\section*{SCOZA near the critical point: effective and asymptotic exponents}

\subsection*{1. The equation and its conventions}

A fluid of C$_{60}$ molecules is treated as a model: spheres with a hard core of diameter $\sigma$ and the pair potential $-w(r)$ outside it, so that $w>0$ means attraction. Let $\rho$ be the number density, $\beta=1/(k_{\mathrm B}T)$, $g(r)$ the pair distribution function and $c(r)$ the direct correlation function. The self-consistent Ornstein--Zernike approximation (SCOZA) sets
\begin{equation}
g(r)=0\ \ (r<\sigma),\qquad c(r)=c_{\mathrm{HS}}(r)+K(\rho,\beta)\,w(r)\ \ (r>\sigma),
\end{equation}
where $c_{\mathrm{HS}}$ belongs to the hard-sphere fluid. The number $K$ is fixed by requiring that two routes to thermodynamics agree.

Let $f$ be the free energy per volume, $A=\beta f$, and $u$ the excess energy per volume. Then $\partial A/\partial\beta=u$, up to a kinetic term linear in $\rho$, and $\beta P=\rho\,\partial A/\partial\rho-A$. The reduced compressibility $\chi_{\mathrm{red}}=\rho k_{\mathrm B}T\chi_T$ therefore obeys
\begin{equation}
\frac{1}{\chi_{\mathrm{red}}}=\beta\frac{\partial P}{\partial\rho}=\rho\frac{\partial^2A}{\partial\rho^2}.
\end{equation}
Differentiation with respect to $\beta$ brings in $\partial A/\partial\beta$, whose kinetic term is linear in $\rho$ and is removed by the second density derivative. This gives the SCOZA equation
\begin{equation}
\frac{\partial}{\partial\beta}\left(\frac{1}{\chi_{\mathrm{red}}}\right)=\rho\,\frac{\partial^2u}{\partial\rho^2}.
\end{equation}
The closure supplies both $u$ and $1/\chi_{\mathrm{red}}$ as functions of $\rho$ and $K$. Eliminating $K$ makes $1/\chi_{\mathrm{red}}$ a function of $\rho$ and $u$. The result is a nonlinear diffusion equation in which $\beta$ plays the part of time.

\subsection*{2. The critical region}

Write $x=\chi_{\mathrm{red}}^{-1/2}$. At small wavenumber $k$ take the structure factor as $S(k)=1/(x^2+\ell^2k^2)$, with a length $\ell$. In three dimensions its integral changes with $x$ by
\begin{equation}
\int_0^\infty\frac{k^2\,dk}{2\pi^2}\left[\frac{1}{x^2+\ell^2k^2}-\frac{1}{\ell^2k^2}\right]=-\frac{x}{4\pi\ell^3}.
\end{equation}
This is linear in $x$. The model accordingly takes $u=u_0(\rho)+Gx$ with a positive constant $G$, which also absorbs the response of $K$.

Use $m=(\rho-\rho_c)/\rho_c$ and $\tau=1-\beta/\beta_c$, and replace the prefactor $\rho$ by $\rho_c$. The critical region is assumed symmetric in $m$. The equation becomes
\begin{equation}
-\frac{\partial x^2}{\partial\tau}=D\,\frac{\partial^2x}{\partial m^2}-a,\qquad D=\frac{\beta_cG}{\rho_c},\qquad a=-\beta_c\rho_c\,u_0''(\rho_c).
\end{equation}

Above the critical temperature, assume that the contours of constant $x$ are parabolas near the axis: $x=X(\tau+\eta m^2)$ through order $m^2$, with constant $\eta$. At $m=0$ this gives $\partial^2x/\partial m^2=2\eta X'$. With $g_0=2D\eta$ the equation reads
\begin{equation}
(2X+g_0)\,X'=a.
\end{equation}
Since $X(0)=0$, its integral is
\begin{equation}
X^2+g_0X=a\tau .
\end{equation}

\subsection*{3. Numbers for the fullerene model}

The tail is fitted to a potential of Girifalco form, with $s=r/d$, a shell diameter $d$ and an energy scale $E$:
\begin{equation}
\begin{split}
\frac{\varphi}{E}={}&-\left[\frac{1}{s(s-1)^3}+\frac{1}{s(s+1)^3}-\frac{2}{s^4}\right]\\
&+q\left[\frac{1}{s(s-1)^9}+\frac{1}{s(s+1)^9}-\frac{2}{s^{10}}\right].
\end{split}
\end{equation}
The assumed ratio is $q=$ 0.0018, and $E$ is set by an assumed well depth $\varepsilon=$ 0.3 eV. The hard core ends at the minimum, $s=$ 1.42. With $v=r/\sigma$, the two Yukawa tails are
\begin{equation}
w=\frac{\varepsilon}{v}\left[A_1e^{-z_1(v-1)}+A_2e^{-z_2(v-1)}\right],
\end{equation}
with assumed inverse ranges $z_1=$ 4 and $z_2=$ 12. Two conditions fix the amplitudes: the contact value, $A_1+A_2=1$, and the volume integral of the well beyond its minimum,
\begin{equation}
J=\int_1^\infty\frac{-\varphi}{\varepsilon}\,v^2\,dv=\sum_{i=1}^{2}A_i\frac{1+z_i}{z_i^2}.
\end{equation}
They give $J=$ 0.227, $A_1=$ 0.617 and $A_2=$ 0.383.

Assume further that the curvature of $u_0$ is that of uncorrelated pairs outside the core, $u_0''=-4\pi\sigma^3\varepsilon J$. Then
\begin{equation}
a=\frac{4\pi\rho_c\sigma^3\,\varepsilon J}{k_{\mathrm B}T_c}.
\end{equation}
With an assumed $\rho_c\sigma^3=$ 0.4 and an assumed $T_c=$ 2000 K, this is $a=$ 1.99. The assumed values $D=$ 0.1 and $\eta=$ 0.35 give $g_0=$ 0.0700. All numbers below belong to this model.

\subsection*{4. A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.}

On the critical isochore, $m=0$, the model yields two readings:
\begin{itemize}
\item at $\tau=$ 0.005, $1/\chi_{\mathrm{red}}=$ 0.00500;
\item at $\tau=$ 0.02, $1/\chi_{\mathrm{red}}=$ 0.0281.
\end{itemize}
The slope on logarithmic axes is
\begin{equation}
\gamma_{\mathrm{fit}}=\frac{\ln\left[\chi_{\mathrm{red}}(\tau_1)/\chi_{\mathrm{red}}(\tau_2)\right]}{\ln(\tau_2/\tau_1)},
\end{equation}
which evaluates to 1.24. The three-dimensional Ising exponent, rounded to 1.24, lies close by. The attempt takes this as confirmation and writes
\begin{equation}
\frac{1}{\chi_{\mathrm{red}}}\propto\tau^{\gamma_{\mathrm{fit}}}\quad\text{as }\tau\to0 .
\end{equation}
Its wrong answer is that SCOZA has the asymptotic exponent $\gamma=$ 1.24.

\subsection*{5. The symptom}

Put the fitted law back into the equation $(2X+g_0)X'=a$. A law $X\propto\tau^{\gamma/2}$ with $\gamma<2$ has a derivative that diverges as $\tau\to0$. The left side then grows without bound, while the right side is constant. At $\tau=$ 0.0001 the left side is already 3.18, against $a=$ 1.99.

A second reading gives the same warning. When both values of $\tau$ are divided by 100, the slope rises from 1.24 to 1.92. A slope that depends on the interval is no asymptotic exponent.

\subsection*{6. The faulty line}

The fault is the line that appends ``as $\tau\to0$'' to the fitted law. The measured slope is an average of the effective exponent
\begin{equation}
\gamma_{\mathrm{eff}}(\tau)=\frac{d\ln(1/\chi_{\mathrm{red}})}{d\ln\tau}
\end{equation}
over one interval. The asymptotic exponent is its limit at $\tau=0$. Agreement with an Ising number on that interval says nothing about the limit.

\subsection*{7. The mended derivation}

\paragraph{Above the critical temperature.}
The positive root of the quadratic for $X$ is
\begin{equation}
X=\frac{\sqrt{g_0^2+4a\tau}-g_0}{2},
\end{equation}
and its logarithmic derivative gives
\begin{equation}
\gamma_{\mathrm{eff}}=1+\frac{1}{\sqrt{1+4\tau/\tau_\times}},\qquad \tau_\times=\frac{g_0^2}{a}.
\end{equation}
Hence $\gamma=2$ as $\tau\to0$. The crossover scale here is $\tau_\times=$ 0.00246, below both readings of the wrong attempt.

The logarithmic derivative of the positive root is plotted as $\gamma_{\mathrm{eff}}$ against $\tau$ on the critical isochore, with $a=$ 1.99 and $g_0=$ 0.0700 held fixed. The curve meets the fitted slope of 1.24 only between the two readings, $\tau=$ 0.005 and $\tau=$ 0.02. Towards smaller $\tau$ it leaves that value and levels off at 2.

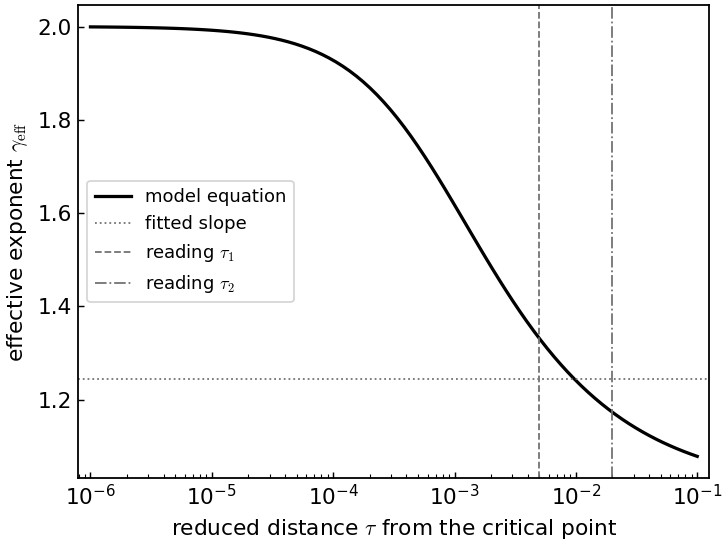

\paragraph{On the critical isotherm.}
For small $\tau$ and $m$ the solution is $x=s_0\tau+\kappa m^2$, with $s_0=a/g_0$ and $\kappa=a/(2D)$. Let $h$ be $\beta\mu$ minus its value on the symmetry line. Then $\partial h/\partial m=x^2$, and at $\tau=0$
\begin{equation}
h=\frac{\kappa^2m^5}{5}.
\end{equation}
Hence $\delta=5$.

\paragraph{Below the critical temperature.}
Set $\theta=-\tau>0$ and $x=\kappa m^2+y$. To first order in $y$,
\begin{equation}
\lambda m^2\frac{\partial y}{\partial\theta}=\frac{\partial^2y}{\partial m^2},\qquad \lambda=\frac{2\kappa}{D}.
\end{equation}
The solution arriving from above is $y=-s_0(\theta+\lambda m^4/12)$. Continued to $\theta>0$, it would make $x$ negative at $m=0$. An interval around $m=0$ must therefore be cut out. Take the smallest interval that keeps $x\ge0$, so that $x$ and its slope vanish at the edges.

The edge condition is simplest once the slope of $y$ is known. Suppose $y$ starts from zero at $m=0$ at leading order, and let $\zeta=\lambda m^4/(16\theta)$. For $m>0$ the solution that joins the one from above at large $\zeta$ is
\begin{equation}
y=-s_0\theta\,\frac{16}{3\Gamma(1/4)}\,\zeta^{1/4}\,{}_1F_1\!\left(-\tfrac34;\tfrac54;-\zeta\right).
\end{equation}
Near $m=0$ this becomes
\begin{equation}
y\simeq-B\,\theta^{3/4}m,\qquad B=\frac{8s_0\lambda^{1/4}}{3\Gamma(1/4)} .
\end{equation}
With this slope, the edge sits at $m_e=B\theta^{3/4}/(2\kappa)$, where $x=\kappa(m-m_e)^2$. The shift of $y$ at $m=0$ is $\kappa m_e^2\propto\theta^{3/2}$. It vanishes relative to $\theta$, which confirms the supposition.

The energy route gives the change of $h$ at fixed $m$:
\begin{equation}
\frac{\partial h}{\partial\theta}=D\frac{\partial x}{\partial m}-am=D\frac{\partial y}{\partial m}\simeq-DB\,\theta^{3/4}.
\end{equation}
Integration from the critical isotherm yields
\begin{equation}
h=\frac{\kappa^2m^5}{5}-\frac{4}{7}DB\,\theta^{7/4}.
\end{equation}
By symmetry the coexisting phases have $h=0$, so
\begin{equation}
m_{\mathrm{coex}}=\left(\frac{20\,DB}{7\kappa^2}\right)^{1/5}\theta^{7/20}.
\end{equation}
The small-$\zeta$ form is consistent here, because $m_{\mathrm{coex}}^4/\theta\propto\theta^{2/5}$ tends to zero. The coexistence exponent is $7/20$. Along the coexistence curve $1/\chi_{\mathrm{red}}\simeq\kappa^2m_{\mathrm{coex}}^4\propto\theta^{7/5}$, so the compressibility exponent there is $7/5$, whereas it is 2 above the critical temperature.

Under the stated premises, the asymptotic result is
\begin{equation}
\gamma=2,\qquad \delta=5,\qquad m_{\mathrm{coex}}\propto\theta^{7/20}.
\end{equation}

\subsection*{8. The size of the error}

The wrong exponent is too small by 0.755. Its effect appears when the fitted law is anchored at $\tau=$ 0.005 and extended to $\tau=$ 0.0001, which is 0.200 K above the assumed $T_c$:
\begin{itemize}
\item the fitted law predicts $1/\chi_{\mathrm{red}}=$ 3.84 × 10⁻⁵;
\item the model equation gives $1/\chi_{\mathrm{red}}=$ 7.48 × 10⁻⁶.
\end{itemize}
The prediction is too large by a factor of 5.13. In a large open volume, $\chi_{\mathrm{red}}$ is the variance of the particle number divided by its mean. The wrong exponent therefore understates this variance by the same factor.